APPENDIX: BREIT ENERGY OF CLOSED SUBSHELLS AND OF 1s²

1. Conventions and currents

Atomic units are used (mₑ = ħ = e²/(4πε₀) = 1), so that energies are in hartree and the speed of light is c = 1/α, with α the fine-structure constant. D = (D_x, D_y, D_z) denotes the vector of Dirac matrices with the Pauli matrices σ_i in the off-diagonal blocks. Positions are x₁ and x₂, with x₁₂ = x₁ − x₂ and r₁₂ = |x₁₂|, and n = x/r is the radial unit vector.

The zero-frequency Breit operator is B = G + W, with a Gaunt term G and a gauge term W:

(1) G = −D₁·D₂/r₁₂
(2) W = ½[D₁·D₂/r₁₂ − (D₁·x₁₂)(D₂·x₁₂)/r₁₂³] = −½(D₁·∇₁)(D₂·∇₂) r₁₂

In (2) the gradients act on r₁₂ alone. The energy is the expectation value in one Slater determinant of orthonormal positive-energy spinors:

(3) E_B = ½ Σ_ab [⟨ab|B|ab⟩ − ⟨ab|B|ba⟩]

The terms with a = b cancel in (3) and are kept so that the sums run over whole subshells.

A spinor in a central field is ψ = (1/r)(P χ_κm ; iQ χ_−κm), with real radial functions P and Q and σ·n χ_κm = −χ_−κm. The transition current is j_ab = ψ_a† D ψ_b. For 1s, κ = −1 and χ_−1,m = ξ_m/√(4π), where ξ_m is a constant two-component spin function. Hence

ψ_m = [1/(√(4π) r)] (P ξ_m ; −iQ σ·n ξ_m).

The two off-diagonal blocks of D_i give −iPQ ξ_a†[σ_i, σ·n]ξ_b/(4πr²). The commutator of the Pauli matrices then yields

(4) j_ab = [PQ/(2πr²)] n × s_ab, with s_ab = ξ_a† σ ξ_b.

2. WRONG ATTEMPT: this section reaches a wrong answer

The net current of the filled shell is zero, so the direct part of (3) is dropped. The current (4) has no divergence, so the gauge term is dropped as well. What remains is the Gaunt exchange energy

(5) E_B = ½ Σ_ab ∫∫ j_ab(x₁)·j_ba(x₂)/r₁₂ d³x₁ d³x₂.

The kernel is expanded in Legendre polynomials of the angle ω between x₁ and x₂:

(6) 1/r₁₂ = Σ_k (r_<^k/r_>^(k+1)) P_k(cos ω)

(7, WRONG) The integrals over P_a Q_b obey the selection rules of the Coulomb integrals: |j_a − j_b| ≤ k ≤ j_a + j_b, and l_a + l_b + k is even.

With j_a = j_b = ½ the first rule leaves k = 0 and k = 1. With l_a = l_b = 0 the second leaves k = 0. The k = 0 kernel is 1/r_>, which does not depend on direction, so the angular integral acts on the current alone. The integral of n × s_ab over all directions is zero.

(8, WRONG) E_B(1s²) = 0.

3. The symptom

Take a = b with m = +½. The direct and the exchange element are then the same integral, and (4) gives it a circulating current, j_aa = [PQ/(2πr²)] n × e_z, where e_z is the unit vector along z. With the Fourier transform J(q) of this current,

(9) ⟨aa|G|aa⟩ = −∫∫ j_aa·j_aa/r₁₂ d³x₁ d³x₂ = −(1/(2π²)) ∫ |J(q)|²/q² d³q.

The integrand on the right is nowhere negative, and J does not vanish identically because PQ does not. The element is therefore strictly negative. Rule (7) makes it zero. The contradiction concerns a single integral and needs no knowledge of the total energy.

4. The faulty line

The faulty line is (7). A Coulomb integral contains P_aP_b and Q_aQ_b. Its angular factors join χ_κa to χ_κb, or χ_−κa to χ_−κb, and both pairs have the relative parity (−1)^(l_a+l_b). The Dirac matrices instead join a large component to a small one. The angular factor that goes with P_aQ_b is χ_κa† σ χ_−κb. The small component has the orbital quantum number l̄_b = l_b ± 1, and σ does not change orbital parity. The rule is thus

(10) l_a + l̄_b + k even, which means l_a + l_b + k odd.

The orbital triangle rule is |l_a − l̄_b| ≤ k ≤ l_a + l̄_b. For 1s, l = 0 and l̄ = 1, and both rules together leave k = 1. The attempt kept the multipole that vanishes and discarded the one that carries the energy.

5. The mended derivation

Direct terms of closed subshells. The summed current Σ_m ψ_m† D ψ_m of a full subshell is a vector field that is unchanged by rotations about the nucleus. A rotation about n leaves the point x in place, so the field at x can have a component along n alone. That component is

(11) ψ_m†(D·n)ψ_m = (iPQ/r²)[χ_−κm†χ_−κm − χ_κm†χ_κm] = 0,

because σ·n is Hermitian and its square is 1. The net current vanishes at every point. The direct parts of G and W, summed over closed subshells, vanish with it, and exchange remains.

Gauge term. Two partial integrations turn the exchange element of (2) into

(12) ⟨ab|W|ba⟩ = −½ ∫∫ (∇·j_ab)(x₁) (∇·j_ba)(x₂) r₁₂ d³x₁ d³x₂.

For two spinors in the same local potential, the Dirac equation gives ∇·j_ab = iα(ε_b − ε_a)ψ_a†ψ_b, where ε_a and ε_b are the orbital energies. Within one subshell the energies are equal and (12) is zero. For 1s the form (4) shows the same thing directly, since a field f(r) n × s with constant s has no divergence.

Gaunt exchange of 1s². Over the two spin states, Σ_ab (s_ab)_k (s_ba)_l = Tr σ_kσ_l = 2δ_kl. It follows that

(13) Σ_ab (n₁ × s_ab)·(n₂ × s_ba) = 4 n₁·n₂ = 4 cos ω.

The factor cos ω selects k = 1 from (6), in agreement with (10):

(14) ∫∫ (cos ω/r₁₂) dΩ₁ dΩ₂ = ((4π)²/3) r_</r_>²

Inserting (4), (13) and (14) in (5) gives

(15) E_B(1s²) = (8/3) M, with M = ∫₀^∞∫₀^∞ P(r₁)Q(r₁) P(r₂)Q(r₂) (r_</r_>²) dr₁ dr₂.

The same steps applied to (9) give ⟨aa|G|aa⟩ = −(8/9)M, so the symptom is cured.

If the sum is restricted to the actual pair of electrons, the direct term does not vanish. The states m = ±½ carry opposite currents, which gives a direct energy of +(8/9)M. The exchange energy supplies the other (16/9)M. The phrase "exchange only" thus refers to the full double sum (3), self terms included.

Leading order in αZ. To this order P is the nonrelativistic radial function and Q = (α/2)(P′ − P/r). With the one-electron density ρ = P²/(4πr²) this becomes PQ = παr²ρ′. The double integral is twice its part with r₂ < r₁. Carrying out the r₁ integral first gives

M = 2π²α² ∫₀^∞ r₂³ρ′(r₂) [∫_{r₂}^∞ ρ′(r₁) dr₁] dr₂
  = −2π²α² ∫₀^∞ r³ρρ′ dr
  = 3π²α² ∫₀^∞ r²ρ² dr.

The last step is a partial integration. For two electrons in the same orbital, ⟨δ(x₁₂)⟩ = ∫ρ² d³x = 4π∫₀^∞ r²ρ² dr, and therefore

(16) E_B(1s²) = 2πα²⟨δ(x₁₂)⟩.

This holds for the 1s function of any local central potential for which the leading-order relation between Q and P applies. For a hydrogenic function, ρ = Z³e^(−2Zr)/π and ⟨δ(x₁₂)⟩ = Z³/(8π), so

(17) E_B(1s²) = +α²Z³/4 hartree.

Hydrogenic Dirac spinors. Let γ = √(1 − α²Z²). For a point nucleus of charge Z,

P = √((1+γ)/2) A r^γ e^(−Zr),
Q = −√((1−γ)/2) A r^γ e^(−Zr),
A² = (2Z)^(2γ+1)/Γ(2γ+1).

The product is PQ = −(αZ/2)A²r^(2γ)e^(−2Zr). In (15) one sets r_< = t r_> and integrates over r_> first:

(18) E_B(1s²) = (4/3)α²Z³ K(γ), with
K(γ) = [2Γ(4γ+1)/Γ(2γ+1)²] ∫₀¹ t^(2γ+1)/(1+t)^(4γ+1) dt.

At γ = 1 the integrand is t³/(1+t)⁵ and K = 3/16, which returns (17).

6. Size of the error for the K shell of Ag

The model consists of two electrons in hydrogenic 1s spinors around a point nucleus with Z = 47. Screening and the other shells are left out, so the numbers below belong to this model.

Quantity | Value
γ | 0.9393
E_B from the wrong line (8) | 0 eV
E_B from (17), leading order | 37.6 eV
E_B from (18), Dirac spinors | 39.0 eV
Ratio of (18) to (17) | 1.037

The attempt loses the whole magnetic energy. Its error, wrong value minus right value, is −39.0 eV with Dirac spinors, or −1.43 hartree.

The nuclear charge Z is varied in the plot of E_B(1s²) from (17) and (18), for two electrons around a point nucleus, with Ag marked at Z = 47. Both energies rise steeply with Z, and the Dirac result pulls away above the leading order for heavy nuclei. The height of the Dirac curve is the energy that the wrong attempt loses.

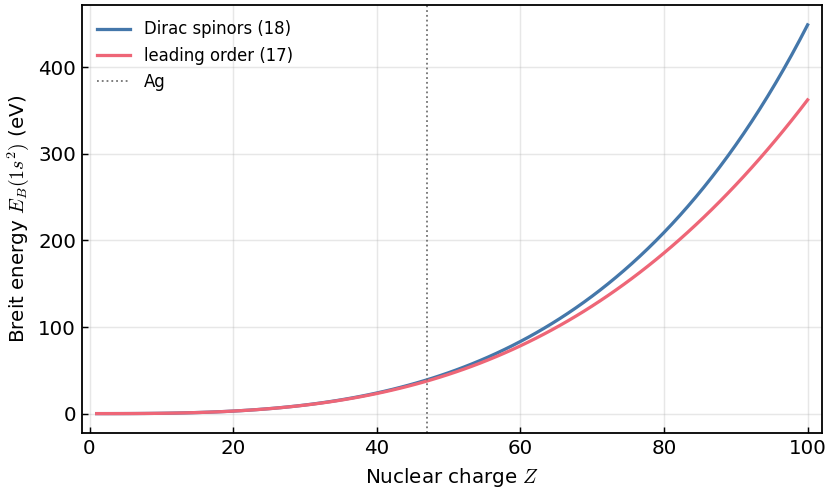

The error passes in full to the energy needed to remove one of the two electrons. With the spinors held fixed, the remaining single electron has no Breit energy, because its direct and exchange self terms cancel in (3). The positive E_B of the pair therefore lowers the removal energy by 39.0 eV. The wrong attempt omits this shift and places the removal energy too high by the same amount.